# One defect in a shrinking cell

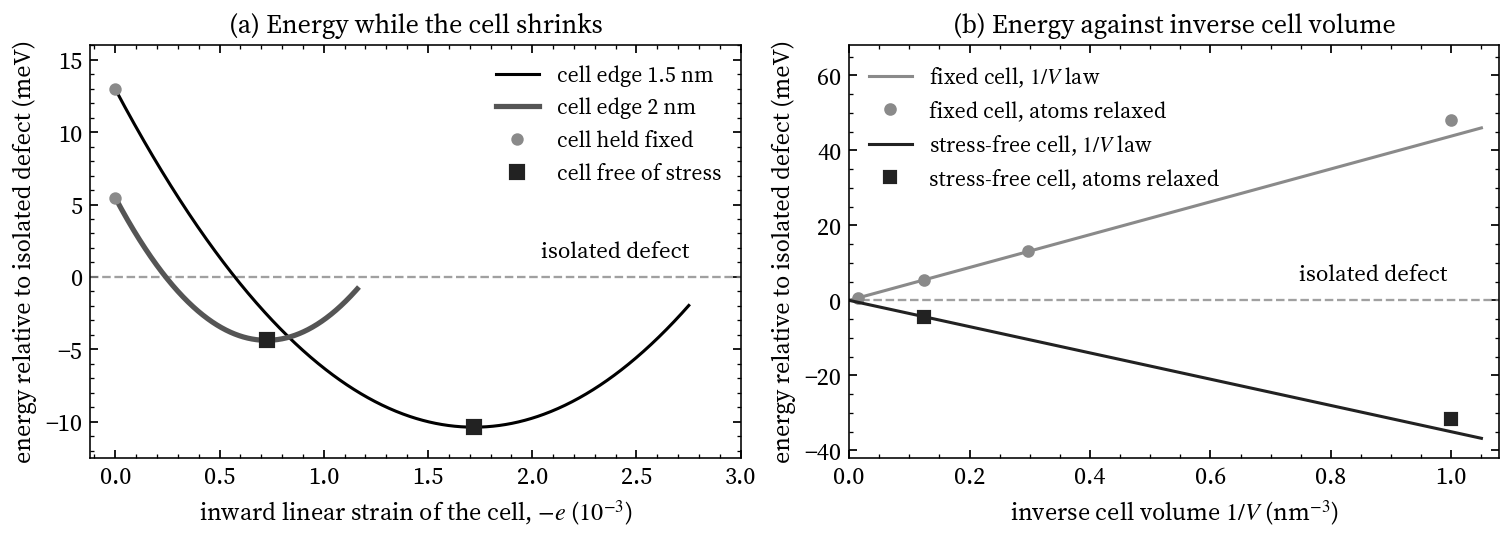

Follow a single neutral defect that pulls its neighbours inward. It sits in a model crystal, elastically the same in all directions, inside a cubic cell repeated periodically. The defect therefore shares the crystal with endless copies of itself. The dashed line marks its energy without them.

## From the grey dot to the black square

Start at a grey dot in panel (a), with the cell held at the size of the perfect host. In an infinite solid, the defect's pull would compact the material only at the defect itself. Further out, shells are stretched radially and squeezed sideways, with no net change of volume. A fixed cell cannot lose volume, so the compaction at the centre must be paid for by a slight uniform stretch everywhere. The defect wants to contract and is being stretched, so its energy lies above the dashed line.

Now let the cell shrink by a linear strain $s$ along each edge. The energy changes by

$$\Delta E = 3ps + \tfrac{9}{2}KVs^2 .$$

Here $p$ is the strength of the defect's pull (negative for inward), $K$ the bulk modulus of the host and $V$ the cell volume. The first term is the defect's gain and does not depend on cell size. The second is the cost of compressing the host, which grows with the amount of host.

Both terms can be found in the curves. A parabola's initial slope is twice its average slope down to the minimum. The 1.5 nm curve falls by about 23.4 meV over a strain of $1.72\times10^{-3}$, so it starts with a slope of about $-27$ eV per unit strain, and $p\approx-9$ eV. Repeat this with the thick curve: the pull is the same, although the valley is narrower and shallower. More host makes a stiffer spring, which stops the same pull sooner.

At the black square, the next small step of shrinking would cost as much as it gains. The curve is level there, and the cell is free of stress.

## Why it passes the dashed line

The defect does not come to rest at its isolated energy, because two different stiffnesses are at work. The height of the grey dot is $p^2/(2MV)$, where $M=K+\tfrac43\mu$ and $\mu$ is the shear modulus. Shear enters because the material around a point can move inward only by changing shape. The fall from dot to square is $p^2/(2KV)$, since a cell shrinking uniformly keeps its shape. As $K<M$, the fall exceeds the height. In the stress-free cell, each defect sits in material contracted by all the others, and a defect that pulls inward gains from that.

Take either curve and divide the depth of its square by the height of its dot. This ratio $r$ equals $4\mu/(3K)$: the pull and the volume have cancelled, leaving a property of the host alone. Poisson's ratio follows as

$$\nu=\frac{2-r}{4+r},$$

which gives one quarter here. Two energies of a defect have revealed how the perfect crystal narrows when stretched.

Height and depth both scale as $1/V$, so panel (b) turns them into two straight lines from the origin, with slopes in the same ratio $r$. The lines, like the curves in (a), come from linear elasticity; the markers in (b) come from relaxing the atoms explicitly. The zero of energy was extrapolated from large fixed cells using the $1/V$ law, so the close match near the origin is partly built in.

The lines also suggest a way to remove the error. A plain average of the fixed and stress-free energies would cancel it only if $r=1$. The right weighting is

$$E_\text{isolated}\approx\frac{r\,E_\text{fixed}+E_\text{free}}{1+r}.$$

Try it on the two markers at the far right, for a cell of edge 1 nm. Errors of tens of meV shrink to about 4 meV. The rest survives because both markers are displaced from their lines in the same direction: this cell is only four lattice spacings wide, and the leading elastic law is no longer enough.

The recipe relies on a defect that pulls equally in all directions. One that shears its surroundings can put either energy on the other side of the dashed line.